# Shortest stuck-at test of a bit-oriented memory

## Premises

I take a memory of $n$ one-bit cells. An operation addresses one cell: $w_0$ and $w_1$ write 0 and 1, and $r$ reads without changing the content. A good cell returns the last value written to it, or its initial content if it has not been written. A cell stuck at $v$ returns $v$ on every read. A faulty memory has one stuck cell; its other cells and its address decoder are good. The initial contents are unknown, so I admit every pattern. I write $\bar v=1-v$.

A *test* is a sequence of operations whose addresses and written values are fixed in advance. Its *response* is the string of bits read. I call a test *complete* if no response of a faulty memory equals a response of a good memory, whatever the initial contents of either. This is the condition for some pass/fail rule to accept every good memory and reject every faulty one.

## The smallest model: one cell

For $n=1$ a test is a word in the letters $w_0,w_1,r$, and there are four cases to compare. Two sample words give these responses:

| Cell | $r\,w_1\,r$ | $w_0\,r\,w_1\,r$ |
|---|---|---|
| good, starts at 0 | 0, 1 | 0, 1 |
| good, starts at 1 | 1, 1 | 0, 1 |
| stuck at 0 | 0, 0 | 0, 0 |
| stuck at 1 | 1, 1 | 1, 1 |

The first word confuses a good cell starting at 1 with a cell stuck at 1. The second is complete.

If a word contains the adjacent pair $w_{\bar v}\,r$, a good cell returns $\bar v$ at that read, which exposes the cell stuck at $v$. If the pair is absent, each read either precedes all writes or has $w_v$ as its latest write. A good cell starting at $v$ then returns $v$ throughout, as the stuck cell does. Hence **a word is complete if and only if it contains both $w_0\,r$ and $w_1\,r$.**

## Counting the complete words

Of the $3^\ell$ words of length $\ell$, let $A_\ell$ avoid $w_0\,r$; by symmetry, equally many avoid $w_1\,r$. I append any letter to an avoiding word of length $\ell-1$ and discard the $A_{\ell-2}$ results that end in the forbidden pair:

$$A_\ell=3A_{\ell-1}-A_{\ell-2},\qquad A_0=1,\quad A_1=3.$$

The solution is

$$A_\ell=\frac{\lambda_+^{\ell+1}-\lambda_-^{\ell+1}}{\sqrt5},\qquad \lambda_\pm=\frac{3\pm\sqrt5}{2}.$$

A word avoiding both pairs consists of $k$ reads followed by $\ell-k$ writes, so there are $B_\ell=\sum_{k=0}^{\ell}2^{\ell-k}=2^{\ell+1}-1$ such words. By inclusion and exclusion, the number of complete words is

$$C_\ell=3^\ell-2A_\ell+B_\ell .$$

| $\ell$ | $3^\ell$ | $A_\ell$ | $B_\ell$ | $C_\ell$ |
|---|---|---|---|---|
| 2 | 9 | 8 | 7 | 0 |
| 3 | 27 | 21 | 15 | 0 |
| 4 | 81 | 55 | 31 | 2 |
| 5 | 243 | 144 | 63 | 18 |
| 6 | 729 | 377 | 127 | 102 |

With a formal variable $z$ and $u=1-3z$, the generating function is

$$\sum_{\ell\ge0}C_\ell z^\ell=\frac1u-\frac{2}{u+z^2}+\frac{1}{u+2z^2}=\frac{2z^4}{u\,(u+z^2)(u+2z^2)}.$$

Its leading term is $2z^4$. No word shorter than four letters is complete, and the two shortest complete words are $w_0\,r\,w_1\,r$ and $w_1\,r\,w_0\,r$.

The word length $\ell$ is varied in the plot, which shows $A_\ell$, $B_\ell$ and $C_\ell$ as fractions of all $3^\ell$ words for one cell, with the closed formulas joining the integer lengths. The complete fraction is zero up to $\ell=3$ and only 2.5% at $\ell=4$. It approaches 1 for long words, as the fractions that avoid one or both pairs die away.

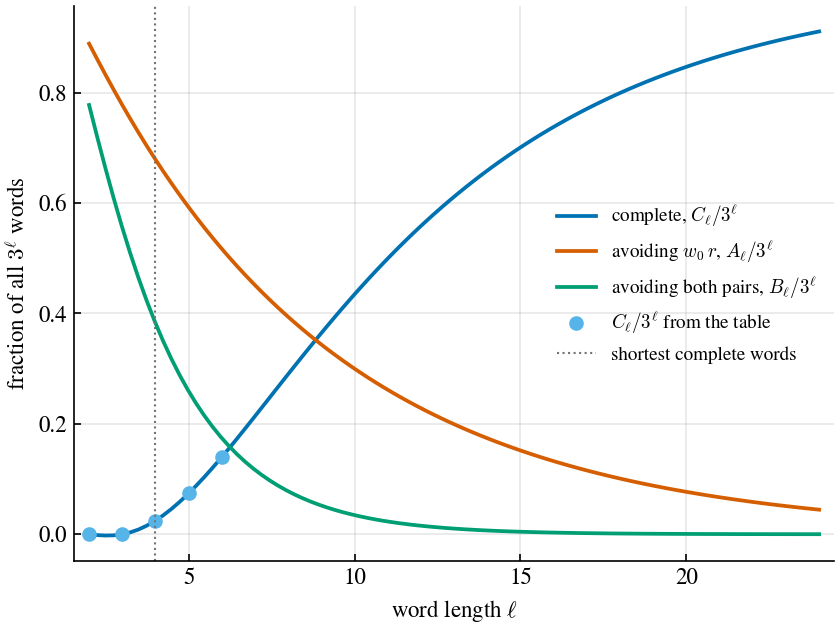

## Comparison with $n$ cells

From a general test I extract the word formed by the operations addressed to cell $i$. Suppose it lacks $w_{\bar v}\,r$. I compare a good memory whose cell $i$ starts at $v$ with a memory whose cell $i$ is stuck at $v$, all other initial contents being equal. Their responses coincide, so the test is incomplete. If the pair is present, its read separates that fault from every good memory. A test is therefore complete if and only if all $n$ extracted words are complete.

Each of these words holds at least two writes and two reads, and no operation belongs to two words. The totals $N_w$ of writes and $N_r$ of reads obey

$$\boxed{N_w\ge2n,\qquad N_r\ge2n,\qquad N_w+N_r\ge4n.}$$

The MATS-type march

$$\{\Updownarrow(w_0);\ \Updownarrow(r_0,w_1);\ \Updownarrow(r_1)\}$$

attains all three bounds. Here $\Updownarrow$ applies the bracketed operations to each address in turn, in either address order, and $r_v$ is a read expected to return $v$. Every cell receives $w_0\,r\,w_1\,r$, so the general minimum is $n$ times the one-cell minimum.

## Letting writes depend on reads

If I drop the premise that written values are fixed in advance, I can read a value $x$ from each cell, write $\bar x$ and read again. A good cell returns two different bits and a stuck cell two equal bits, so $3n$ operations suffice. Known initial contents permit the same sequence as a fixed test.

Neither variant can be shorter. In a passing run each cell must return both values, since otherwise a stuck cell would reproduce that run. This requires two reads with a write between them. The fourth operation per cell is thus the cost of unknown contents and a fixed sequence together.

## A 256 Mbit DRAM on one data pin

I model a 256 Mbit DRAM, with 1 Mbit $=2^{20}$ bits, as $n=$ 2.68 × 10⁸ cells. Each operation transfers one bit through the pin, to or from one cell, in an assumed time $\tau=$ 50 ns, and operations do not overlap. I also assume that refresh preserves the contents and adds no time.

A complete fixed test needs at least 5.37 × 10⁸ writes and as many reads. The model's minimum test time, reached by the march, is

$t_{\min}=4n\tau=$ 53.7 s.

With writes that depend on reads, the minimum becomes $3n\tau=$ 40.3 s, a saving of $n\tau=$ 13.4 s.